Appendix A. The assumption of linear thermal motion in the dynamic range of a Duffing resonator

The linear dynamic range compares the amplitude at which a cubic spring makes a resonator bistable with the thermal noise at resonance. Its simplest form keeps the cubic spring in the first quantity and omits it from the second. This appendix restores the spring in the noise, derives the first correction, and evaluates it for a model carbon nanotube at 300 K.

A.1 Premises and definitions

One mode with displacement x, effective mass m, angular frequency ω₀, quality factor Q and cubic stiffness k₃ > 0 obeys

m ẍ + (mω₀/Q) ẋ + mω₀² x + k₃ x³ = F cos ωt + f(t).

The force f is Gaussian white noise at temperature T. By the fluctuation–dissipation theorem, ⟨f(t)f(t′)⟩ = 2k_BT (mω₀/Q) δ(t − t′). Write x = Re[u exp(iω₀t)], with amplitude a = |u|, and define

γ = ω₀/(2Q),  κ = 3k₃/(8mω₀),  a_T² = 2k_BT/(mω₀²),  ν = (ω − ω₀)/γ.

Take γ, κa² and |ω − ω₀| to be small compared with ω₀. Averaging over one period then gives

du/dt = −γu + iκ|u|²u − i[F/(2mω₀)] exp(iγνt) + ξ(t),   (A1)

where ξ is complex white noise of uniformly distributed phase, with ⟨ξ(t)ξ*(t′)⟩ = 2γa_T² δ(t − t′). All results below are those of this averaged equation.

The signal is defined with the noise off. With y = κa²/γ, the steady state of (A1) satisfies

y[(ν − y)² + 1] = κF²/(4m²ω₀²γ³).

The derivative of the left side with respect to y is 3y² − 4νy + ν² + 1. As ν increases, it first acquires a positive zero at ν = √3, y = 2/√3. This cusp is the Duffing onset, and the amplitude there is given by

a_c² = 2γ/(√3 κ) = 8mω₀²/(3√3 k₃Q).   (A2)

The signal power is the mean square displacement a_c²/2.

The noise floor is defined with the drive off. Put τ = γt, z = u/a_T and C(τ) = ⟨z(τ)z*(0)⟩. By the Wiener–Khinchin theorem, the one-sided displacement spectrum per hertz near resonance is

S = (a_T²/γ) Re G(ν),  G(ν) = ∫₀^∞ C(τ) exp(−iντ) dτ,   (A3)

with a_T²/γ = 4k_BTQ/(mω₀³). A band of width B in hertz, with 2πB ≪ γ, contains the noise power SB. The power dynamic range for a band centred at ν is therefore

D = a_c²/(2SB) = D₀/Re G(ν),  D₀ = m²ω₀⁵/(3√3 k₃Q²k_BTB).   (A4)

A.2 Where the assumption enters

With the drive off, (A1) becomes

dz/dτ = −z + iε|z|²z + η(τ),  ⟨η(τ)η*(τ′)⟩ = 2δ(τ − τ′),   (A5)

which contains the single parameter

ε = κa_T²/γ = 3k₃Qk_BT/(2m²ω₀⁴) = (2/√3) a_T²/a_c².   (A6)

This is the frequency shift at the thermal amplitude a_T, in units of the half-width γ.

The assumption of linear thermal motion consists in setting ε = 0 in (A5). Then C = exp(−τ) and Re G = 1/(1 + ν²), so that D = D₀ at resonance. Raising Q at fixed m, ω₀, k₃, T and B lowers D₀ as 1/Q².

The same change raises ε in proportion to Q. Moreover, D₀ = γ/(√3 εB), while ε does not depend on B. A narrow band can thus make D₀ large at any ε, and a large D₀ does not imply that the assumption holds.

A.3 The noise spectrum with the cubic spring

The term in ε moves z along circles about the origin, at a rate that is constant on each circle. It leaves the isotropic Gaussian stationary distribution unchanged, so s = |z|² has the density exp(−s) for any ε. Hence C(0) = 1 and ⟨x²⟩ = a_T²/2: the cubic spring redistributes the thermal power in frequency and preserves its total.

By rotational symmetry, the mean of z(τ) for a given starting point z has the form z g(s, τ), with g(s, 0) = 1. The backward Kolmogorov equation of (A5) reduces to

∂g/∂τ = 2s ∂²g/∂s² + (4 − 2s) ∂g/∂s − g + iεs g.

The trial form g = A(τ) exp(−p(τ)s) solves it if

A′/A = −1 − 4p,  p′ = −2p² − 2p − iε,

with A(0) = 1 and p(0) = 0; primes here denote derivatives with respect to τ. The substitution p = (h′/h − 1)/2 turns the second equation into h″ = b²h, with h(0) = h′(0) = 1. Thus

b = √(1 − 2iε),  h = cosh bτ + (sinh bτ)/b,  A = exp(τ)/h²,

where the root with positive real part is taken, so that Re b ≥ 1. Averaging over the starting point gives

C(τ) = ∫₀^∞ s exp(−s) g ds = A/(1 + p)² = (1 − r)² exp[(1 − 2b)τ]/[1 − r exp(−2bτ)]²,

with r = (b − 1)²/(b + 1)². Since |r| < 1, the last factor can be expanded in powers of r and integrated term by term in (A3):

G(ν) = (1 − r)² Σₙ (n + 1) rⁿ/[2(n + 1)b − 1 + iν],  n = 0, 1, 2, …   (A7)

This series converges for every real ε.

Summing (A7) gives the shape of the noise line, plotted here from the first three terms for ε = 0.311, 0.777 and 1.55, values that occur in the model nanotube of A.5, together with the Lorentzian of ε = 0. As ε grows, the maximum moves above ω₀ and falls, and the line broadens with a tail toward high frequency. The noise in a band at ω₀ therefore drops faster than the noise at the maximum.

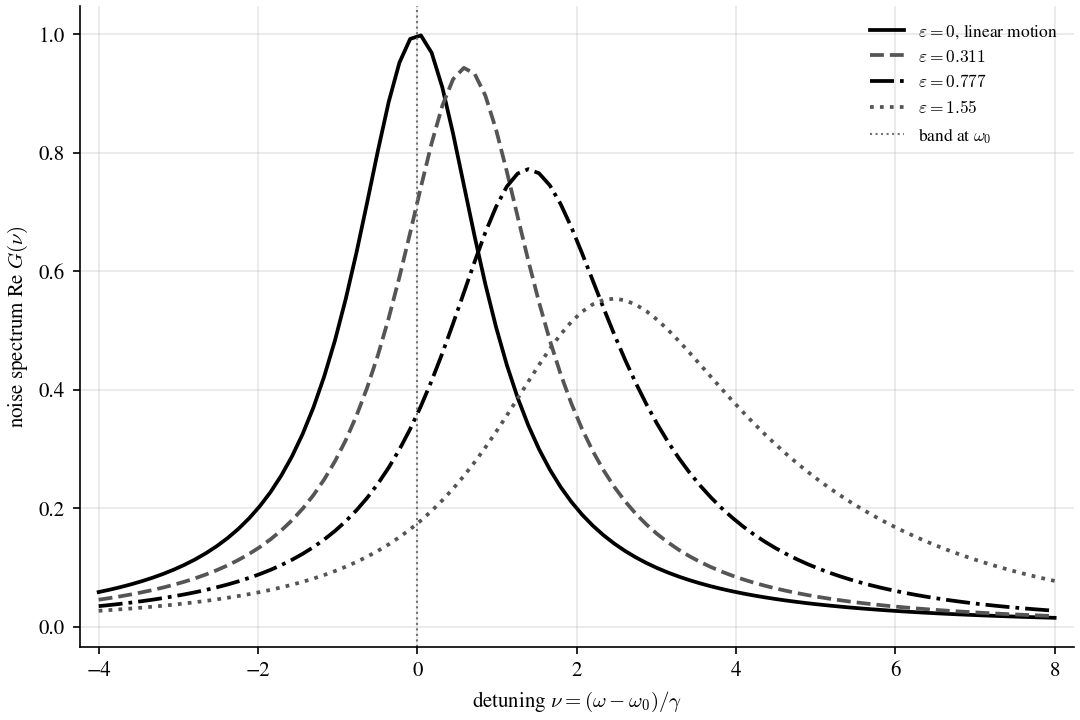

A.4 The first correction

For small ε, b = 1 − iε + ε²/2 + O(ε³) and r = −ε²/4 + O(ε³). Through second order the terms n = 0 and n = 1 contribute:

G = (1 + ε²/2)/[1 + ε² + i(ν − 2ε)] − (ε²/2)/(3 + iν) + O(ε³).

Reversing the signs of both ε and ν conjugates G, so its real part has no terms of odd total order. For ν of order ε,

Re G = 1 − (ν − 2ε)² − (2/3)ε² + O(ε⁴).   (A8)

The noise maximum moves up in angular frequency by 2εγ, and its height falls by the fraction 2ε²/3. The resonant noise can now be taken either at ω₀ or at the displaced maximum, and (A4) gives

D = D₀ [1 + (14/3)ε² + O(ε⁴)]  for the band at ω₀,   (A9)

D = D₀ [1 + (2/3)ε² + O(ε⁴)]  for the band at the maximum.   (A10)

Both corrections are positive. In (A9), 4ε² comes from the displacement of the line and 2ε²/3 from its loss of height. Because ε² grows as Q² and D₀ falls as 1/Q², the first correction is an additive term independent of Q. For the band at ω₀ it equals 7k₃k_BT/(2√3 m²ω₀³B).

A.5 Size in a model nanotube

Model the tube as a taut string without bending stiffness, fixed at both ends and moving in one plane in its fundamental mode. The assumed parameters are a length L = 1000 nm, a mass per length λ = 5 × 10⁻¹⁵ kg/m, an axial rigidity (force per unit strain) K = 2 × 10⁻⁶ N and a tension P = 2 × 10⁻⁹ N. The assumed bandwidth is B = 1000 Hz. The numbers that follow belong to this model.

For the shape x sin(πζ/L), with ζ the coordinate along the tube, the effective mass is m = λL/2. At small slopes the tube lengthens by ΔL = π²x²/(4L) and stores the energy PΔL + KΔL²/(2L). Differentiating with respect to x gives

mω₀² = π²P/(2L),  k₃ = π⁴K/(8L³),

and therefore

ε = 3KQk_BT/(4P²L),

independent of the mass per length.

At T = 300 K the model has ω₀/2π = 316 MHz, k₃ = 2.44 × 10¹³ N/m³ and a_T = 0.916 nm. The small parameter of the averaging at the thermal amplitude is κa_T²/ω₀ = 7.8 × 10⁻⁴. The table lists D/D₀ for four assumed quality factors, for which 2πB/γ is at most 0.0063. The columns marked "series" use twelve terms of (A7), with the maximum located numerically.

Q | ε | D₀ (dB) | at ω₀, (A9) | at ω₀, series | at maximum, (A10) | at maximum, series
100 | 0.155 | 45.7 | 1.113 | 1.108 | 1.016 | 1.016
200 | 0.311 | 39.7 | 1.45 | 1.40 | 1.06 | 1.06
500 | 0.777 | 31.7 | 3.81 | 2.78 | 1.40 | 1.29
1000 | 1.55 | 25.7 | 12.26 | 5.79 | 2.61 | 1.81

Decibels denote 10 log₁₀ of a power ratio. At Q = 100, the onset amplitude is a_c = 2.50 nm, above a_T. The first correction is 11.3 % for the band at ω₀, against 10.8 % from the series. For the band at the maximum it is 1.61 %, against 1.58 %.

By (A6), a_T reaches a_c at Q = 743. The last row lies beyond this value and has ε > 1, so the series is needed in place of the expansion. There D exceeds D₀ by 7.6 dB for the band at ω₀ and by 2.6 dB for the band at the maximum.

For either choice of band, D still falls from each row to the next, but by less than the 1/Q² law predicts. Between Q = 100 and Q = 1000, D₀ falls by 20.0 dB, whereas D falls by 12.8 dB for the band at ω₀ and by 17.5 dB for the band at the maximum.